# De Gennes narrowing and the extended heat mode

## Setting and claims

Consider $N$ classical smooth hard spheres of mass $m$ and diameter $\sigma$, forming an isotropic fluid of number density $n$ at temperature $T$. Write $v_0^2=k_BT/m$ and $x=k\sigma$ for a wave vector $\mathbf k\neq0$, and let $\chi$ be the pair distribution function at contact. Define

$$\rho=N^{-1/2}\sum_j e^{-i\mathbf k\cdot\mathbf r_j},\qquad F(k,t)=\langle\rho(t)\rho^*(0)\rangle,\qquad S(k,\omega)=\frac1{2\pi}\int F e^{i\omega t}\,dt .$$

The area of the spectrum is the structure factor $S=S(k)=F(k,0)$. A tilde denotes the Laplace transform in time, with variable $p$, so that $S(k,\omega)=\mathrm{Re}\,\tilde F(i\omega)/\pi$.

The first claim is that the normalised second moment is

$$\omega_0^2\equiv\frac1S\int\omega^2S(k,\omega)\,d\omega=-\frac{\ddot F(k,0)}{S}=\frac{k_BT\,k^2}{mS(k)}.\tag{1}$$

The second is that, for a dense fluid near $x=2\pi$ and under premises stated along the way, the central line has the half-width at half maximum

$$z(k)=\frac{D_Ek^2d(k)}{S(k)},\qquad d(k)=\frac1{1-j_0(x)+2j_2(x)},\qquad D_E=\frac{3}{8n\sigma^2\chi}\sqrt{\frac{k_BT}{\pi m}}.\tag{2}$$

Here $j_l$ are spherical Bessel functions and $D_E$ is the Enskog self-diffusion coefficient in the first Sonine approximation. Answer each prompt before reading on.

### Collision rule and integrals

At contact the partner sphere, marked by a prime, sits at $\mathbf r+\sigma\mathbf e$, with $\mathbf e$ a unit vector. The pair approaches if $u=(\mathbf v-\mathbf v')\cdot\mathbf e>0$. The collision changes $\mathbf v$ by $-u\mathbf e$ and $\mathbf v'$ by $+u\mathbf e$.

In equilibrium $u$ is Gaussian with zero mean and variance $2v_0^2$. Let $\langle\cdot\rangle_+$ be the average in which $u<0$ contributes zero. Then

$$\langle u\rangle_+=\frac{v_0}{\sqrt\pi},\qquad\langle u^2\rangle_+=v_0^2,\qquad\langle u^3\rangle_+=\frac{4v_0^3}{\sqrt\pi}.\tag{3}$$

Let $\mu=\mathbf e\cdot\hat{\mathbf k}$. The solid-angle integral $\int P_l(\mu)e^{ix\mu}d\mathbf e=4\pi i^lj_l$ of the Legendre polynomials, with $\mu^2=(1+2P_2)/3$, gives

$$\int(1-e^{ix\mu})\,d\mathbf e=4\pi(1-j_0),\quad\int\mu e^{ix\mu}d\mathbf e=4\pi ij_1,\quad\int\mu^2(1-e^{ix\mu})\,d\mathbf e=\frac{4\pi}{3d}.\tag{4}$$

Finally, abbreviate

$$\nu=\tfrac83\sqrt\pi\,n\sigma^2\chi v_0=\frac{v_0^2}{D_E},\qquad\gamma=\frac{\nu}{d},\qquad\eta=\frac{\omega_0^2}{\gamma^2}.$$

## Route A: modes of the kinetic equation

### Step 1: close the equation

Revised Enskog theory writes the distribution of a pair about to collide as $g_2ff'$. Here $f(\mathbf r,\mathbf v,t)$ is the one-particle distribution, and $g_2$ is the pair distribution of an equilibrium fluid with the instantaneous density profile $n(\mathbf r)$. For any $\psi(\mathbf v)$ that changes by $\Delta\psi$ in a collision,

$$\partial_t\!\int\!\psi f\,d\mathbf v+\nabla\!\cdot\!\int\!\mathbf v\psi f\,d\mathbf v=\sigma^2\!\int\! d\mathbf e\!\int_{u>0}\!d\mathbf v\,d\mathbf v'\,u\,\Delta\psi\,g_2ff'.\tag{5}$$

Take $f$ to be a local Maxwellian with density $n(1+\epsilon)$, flow velocity $U\hat{\mathbf k}$ and temperature $T(1+\theta)$. The three small fields vary as $e^{i\mathbf k\cdot\mathbf r}$ and are kept to first order, so a primed field is the unprimed one times $e^{ix\mu}$. The choice $\psi=1$ gives $\dot\epsilon=-ikU$.

### Step 2: momentum

For $\psi=m\mathbf v$ the right side of (5) is the force density

$$\mathbf K=-m\sigma^2n(\mathbf r)\int d\mathbf e\;\mathbf e\,g_2\,n(\mathbf r+\sigma\mathbf e)\,\langle u^2\rangle_+ .$$

Now $u$ has mean $\mu(U-U')$ and variance $v_0^2(2+\theta+\theta')$. A small shift of the mean changes $\langle u^2\rangle_+$ by $2\langle u\rangle_+$ times the shift, so by (3)

$$\langle u^2\rangle_+=v_0^2+\frac{v_0^2}{2}(\theta+\theta')+\frac{2v_0}{\sqrt\pi}\,\mu(U-U').\tag{6}$$

> **Predict.** Which of these three terms brings in $S(k)$?

The first does, through the dependence of the product $g_2\,n(\mathbf r+\sigma\mathbf e)$ on the density profile. For equilibrium in an external potential $V$, the first Yvon–Born–Green equation reads

$$\nabla\ln n(\mathbf r)+\frac{\nabla V}{k_BT}=-\sigma^2\int d\mathbf e\;\mathbf e\,g_2\,n(\mathbf r+\sigma\mathbf e).$$

The Euler–Lagrange equation of density functional theory, $\ln n(\mathbf r)+V/k_BT-c^{(1)}(\mathbf r)=\text{const}$, turns the left side into the gradient of the one-body direct correlation function $c^{(1)}$. Because $g_2$ is the equilibrium functional, this identity holds for the instantaneous profile, and the first term of (6) contributes $nk_BT\,\nabla c^{(1)}$ to $\mathbf K$.

To first order $\delta c^{(1)}=n\hat c(k)\epsilon$, where the transformed pair direct correlation function obeys the Ornstein–Zernike relation $1-n\hat c=1/S$. Adding the ideal-gas force $-iknk_BT\epsilon$ gives $-iknk_BT\epsilon/S$.

The other two terms of (6) are already of first order, so $g_2=\chi$ in them. By (4), the temperature term gives $-2\pi in^2\sigma^2\chi k_BTj_1\theta$ along $\hat{\mathbf k}$. With the ideal-gas part it becomes $-iknk_BT\,Y\theta$, where

$$Y=1+2\pi n\sigma^3\chi\,\frac{j_1(x)}{x}.$$

The velocity term is a friction:

$$-mn^2\sigma^2\chi\,\frac{2v_0}{\sqrt\pi}\,\frac{4\pi}{3d}\,U=-mn\gamma U.$$

### Step 3: energy

For $\psi=mv^2/2$ the collision rule gives $\Delta\psi=-muG$, with $G=(\mathbf v+\mathbf v')\cdot\mathbf e/2$. The covariance of $G$ and $u$ is $v_0^2(\theta-\theta')/2$, so at given $u$ the mean of $G$ is $\mu(U+U')/2+(\theta-\theta')u/4$. Hence

$$\langle u^2G\rangle_+=\frac{v_0^2}{2}\,\mu(U+U')+\frac{v_0^3}{\sqrt\pi}(\theta-\theta').$$

Multiply by $-m\sigma^2n^2\chi$, integrate with (4), and add the ideal-gas compression term $-iknk_BTU$. The sum equals $\tfrac32nk_BT\dot\theta$. With $\gamma_T=\nu(1-j_0)$, the three equations are

$$\dot\epsilon=-ikU,\qquad\dot U=-ikv_0^2\Big(\frac\epsilon S+Y\theta\Big)-\gamma U,\qquad\dot\theta=-\tfrac23ikYU-\gamma_T\theta.\tag{7}$$

### Step 4: release a density wave

Prepare a density wave with a weak potential and switch the potential off at $t=0$. Then $U(0)=\theta(0)=0$, and classical linear response gives $F/S=\epsilon(t)/\epsilon(0)$.

> **Predict.** Does the friction enter $\ddot\epsilon(0)$?

It does not, because the fluid starts at rest. Equations (7) give $\ddot\epsilon(0)=-k^2v_0^2\epsilon(0)/S$, which is (1). Transforming (7) and eliminating $\theta$ and $U$ gives

$$\frac{\tilde F}{S}=\left[p+\frac{\omega_0^2}{p+\gamma+b^2/(p+\gamma_T)}\right]^{-1},\qquad b^2=\tfrac23k^2v_0^2Y^2.\tag{8}$$

Its poles $p=-\zeta$ solve

$$(\gamma_T-\zeta)(\zeta^2-\gamma\zeta+\omega_0^2)-b^2\zeta=0.\tag{9}$$

> **Predict.** What kind of motion belongs to the real root as $k\to0$?

In that limit $\gamma$, $\gamma_T$, $\omega_0^2$ and $b^2$ are all proportional to $k^2$. Two roots form the sound pair $\zeta\simeq\pm i(\omega_0^2+b^2)^{1/2}$. The third is diffusive, $\zeta\simeq\gamma_T\omega_0^2/(\omega_0^2+b^2)$, and has $\epsilon/S+Y\theta=0$ to leading order. By the compressibility and virial relations, this combination is the pressure perturbation divided by $nk_BT$. The motion is therefore a temperature wave decaying at constant pressure: the heat mode. At general $k$, the smallest real root $z_h$ is called the **extended heat mode**.

For $|p|\ll\gamma,\gamma_T$, expression (8) reduces to a single pole,

$$\frac{\tilde F}{S}\simeq\frac1{p+z_h},\qquad z_h\simeq\frac{\omega_0^2}{\gamma(1+\beta)},\qquad\beta=\frac{b^2}{\gamma\gamma_T}.$$

The line is then a Lorentzian of half-width $z_h$. If also $\beta\ll1$, the half-width is $\omega_0^2/\gamma=v_0^2k^2d/(\nu S)$, which is (2).

## Route B: equilibrium fluctuations and a memory function

This route uses averages over the equilibrium $N$-particle ensemble in place of a kinetic equation.

### Step 1: the sum rule

Define the longitudinal current and its correlation function,

$$J=N^{-1/2}\sum_j(\hat{\mathbf k}\cdot\mathbf v_j)\,e^{-i\mathbf k\cdot\mathbf r_j},\qquad C(t)=\langle J(t)J^*(0)\rangle.$$

Positions are continuous through collisions, so $\dot\rho=-ikJ$. Stationarity then gives $\ddot F=-k^2C$.

> **Predict.** Does $C(0)$ depend on the structure of the fluid?

It does not. Equilibrium velocities have zero mean and are independent of one another and of the positions. Terms with two different particles therefore vanish, leaving $C(0)=v_0^2$. Thus $-\ddot F(k,0)=k^2v_0^2$, and division by $S$ gives (1).

### Step 2: the initial decay of the current

Inversion and time-reversal symmetry make $C$ real and even, so

$$\langle|J(t)-J(0)|^2\rangle=2\,[C(0)-C(t)].\tag{10}$$

> **Predict.** At small $t>0$, is the left side of order $t$ or $t^2$?

At fixed $N$, free flight contributes at order $t^2$. A collision has a probability of order $t$ and makes a finite jump, so single collisions give a leading term of order $t$. The two spheres receive opposite impulses at points $\sigma\mathbf e$ apart:

$$\Delta J=-N^{-1/2}u\mu\,e^{-i\mathbf k\cdot\mathbf r}(1-e^{-ix\mu}),\qquad|\Delta J|^2=\frac2Nu^2\mu^2(1-\cos x\mu).$$

The equilibrium rate of collisions within $d\mathbf e$ is $\tfrac12Nn\chi\sigma^2u\,d\mathbf e$, averaged over $u>0$; the factor $\tfrac12$ counts each pair once. With (3) and the real part of (4),

$$\langle|J(t)-J(0)|^2\rangle\simeq t\,n\chi\sigma^2\,\frac{4v_0^3}{\sqrt\pi}\,\frac{4\pi}{3d}=2v_0^2\gamma t.$$

Comparison with (10) gives $C(t)=v_0^2[1-\gamma|t|+o(t)]$. The factor $1/d$ is thus the interference between the two impulses, averaged over the direction of contact.

### Step 3: the memory function

Define the memory function $\tilde M(p)$ by the first relation below. The second follows from $\ddot F=-k^2C$ and $\dot F(k,0)=0$:

$$\frac{\tilde F}{S}=\left[p+\frac{\omega_0^2}{p+\tilde M}\right]^{-1},\qquad\tilde C=\frac{v_0^2\,p}{p^2+p\tilde M+\omega_0^2}.\tag{11}$$

> **Predict.** What does the initial slope of $C$ fix about $\tilde M$?

It fixes the large-$p$ limit. Step 2 requires $\tilde C=v_0^2(1/p-\gamma/p^2+\dots)$, so $\tilde M\to\gamma$. Now make the Markov closure: set $\tilde M=\gamma$ at every $p$. Equation (11) then gives

$$S(k,\omega)=\frac S\pi\,\frac{\gamma\omega_0^2}{(\omega^2-\omega_0^2)^2+\gamma^2\omega^2}.\tag{12}$$

### Step 4: read off the width

For $\eta<1/2$ this spectrum falls monotonically from $\omega=0$. It reaches half its height at the frequency $\omega_H$ where the denominator equals $2\omega_0^4$. Writing $\omega_H=y\,\omega_0^2/\gamma$ gives $\eta^2y^4+(1-2\eta)y^2=1$, so

$$y=\left[\frac{2}{1-2\eta+\sqrt{(1-2\eta)^2+4\eta^2}}\right]^{1/2}=1+\eta+O(\eta^2).\tag{13}$$

For $\eta\ll1$ the half-width is $\omega_0^2/\gamma=D_Ek^2d/S$, which is (2) again.

## Locating the narrowing

> **Predict.** Does the minimum of $\omega_0^2$ lie below, at or above the wave number of the peak of $S$?

From (1),

$$\frac{d\ln\omega_0^2}{d\ln k}=2-\frac{d\ln S}{d\ln k}.$$

This slope is positive at the peak. If the rising flank of $S$ has a logarithmic slope above 2, then $\omega_0^2$ has a local minimum below the peak wave number, where that slope falls through 2. This dip of the second moment is **de Gennes narrowing**.

As a model of liquid bismuth at 600 K, take spheres of mass 208.98 amu with an assumed diameter of 3.1 Å and an assumed packing fraction $\phi=\pi n\sigma^3/6$ of 0.45. Assume also the Carnahan–Starling contact value $\chi=(1-\phi/2)/(1-\phi)^3$ and the Percus–Yevick structure factor,

$$\frac1S=1+24\phi\int_0^1s^2\Big(\lambda_1-6\phi\lambda_2s+\tfrac12\phi\lambda_1s^3\Big)j_0(xs)\,ds,$$

with $\lambda_1=(1+2\phi)^2/(1-\phi)^4$ and $\lambda_2=(1+\phi/2)^2/(1-\phi)^4$. All the following values belong to this model.

The contact value is 4.66, the rate $\nu$ is 9.43 ps⁻¹, and $D_E$ is 2.53 × 10⁻⁵ cm²/s. The peak of $S$ lies at $x$ = 6.81, the minimum of $\omega_0^2$ at $x$ = 6.73, and the minimum of $z$, which also contains $d$, at $x$ = 6.61. The table gives $z$ from (2), $z_h$ from (9) and $\omega_H$ from (13), with all rates in ps⁻¹.

| $x$ | $S$ | $\omega_0$ | $\eta$ | $\beta$ | $z$ | $z_h$ | $\omega_H$ |
|---|---|---|---|---|---|---|---|
| 6 | 1.01 | 2.98 | 0.11 | 0.0058 | 0.966 | 1.09 | 1.08 |
| $2\pi$ | 1.59 | 2.49 | 0.097 | 0.011 | 0.773 | 0.853 | 0.854 |
| 6.81 | 2.51 | 2.14 | 0.11 | 0.046 | 0.721 | 0.777 | 0.811 |
| 7.2 | 2.06 | 2.50 | 0.19 | 0.10 | 1.09 | 1.19 | 1.32 |

All three widths are smaller at the peak than in the first and last rows. At the peak, $z_h$ exceeds $z$ by 7.8 percent and $\omega_H$ exceeds it by 13 percent. In every row $j_2<0$, so $\gamma_T>\gamma$ and $z/\gamma_T<\eta$.

Each of the three widths passes through a minimum a little below the peak of $S$, which is marked at $x$ = 6.81. The curves show $z$, $z_h$ and $\omega_H$ against $x$ for the same model, at 600 K and packing fraction 0.45. Formula (2) lies below the results of both routes over the range shown, but it reproduces the shape of the dip.

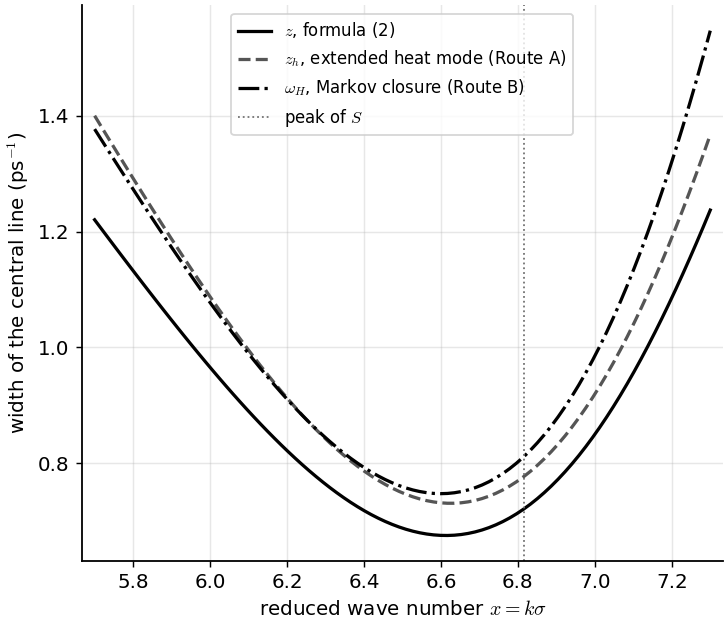

## What each route assumes

**Both routes** assume classical mechanics, instantaneous elastic collisions of smooth spheres, and small departures from an isotropic equilibrium fluid. Both take $S$ and $\chi$ as inputs. Both need $\eta\ll1$ to reach (2). Since $1/d\to3x^2/10$ as $x\to0$, $\eta$ grows there as $k^{-2}$, and this premise excludes the hydrodynamic limit.

**Route A** further assumes:

- Colliding spheres have uncorrelated velocities at all times, and their positions are correlated by the equilibrium functional $g_2$.
- The distribution stays a local Maxwellian, which sets the kinetic viscous stress and kinetic heat flux to zero.
- The temperature relaxes fast and couples weakly: $z\ll\gamma_T$ and $\beta\ll1$.

Keeping the temperature field is what lets this route identify the slow pole as the extended heat mode.

**Route B** obtains (1) and the initial decay rate $\gamma$ from equilibrium statistics, with no closure. Its further assumption is the Markov closure: $\tilde M$ keeps its large-$p$ value $\gamma$ at every $p$, including $p=0$.

> **Predict.** Which memory function does Route A imply?

Comparing (8) with (11) gives $\tilde M=\gamma+b^2/(p+\gamma_T)$, and hence $\tilde M(0)=\gamma(1+\beta)$. Within equations (7), the condition $\beta\ll1$ of Route A is therefore the Markov closure of Route B.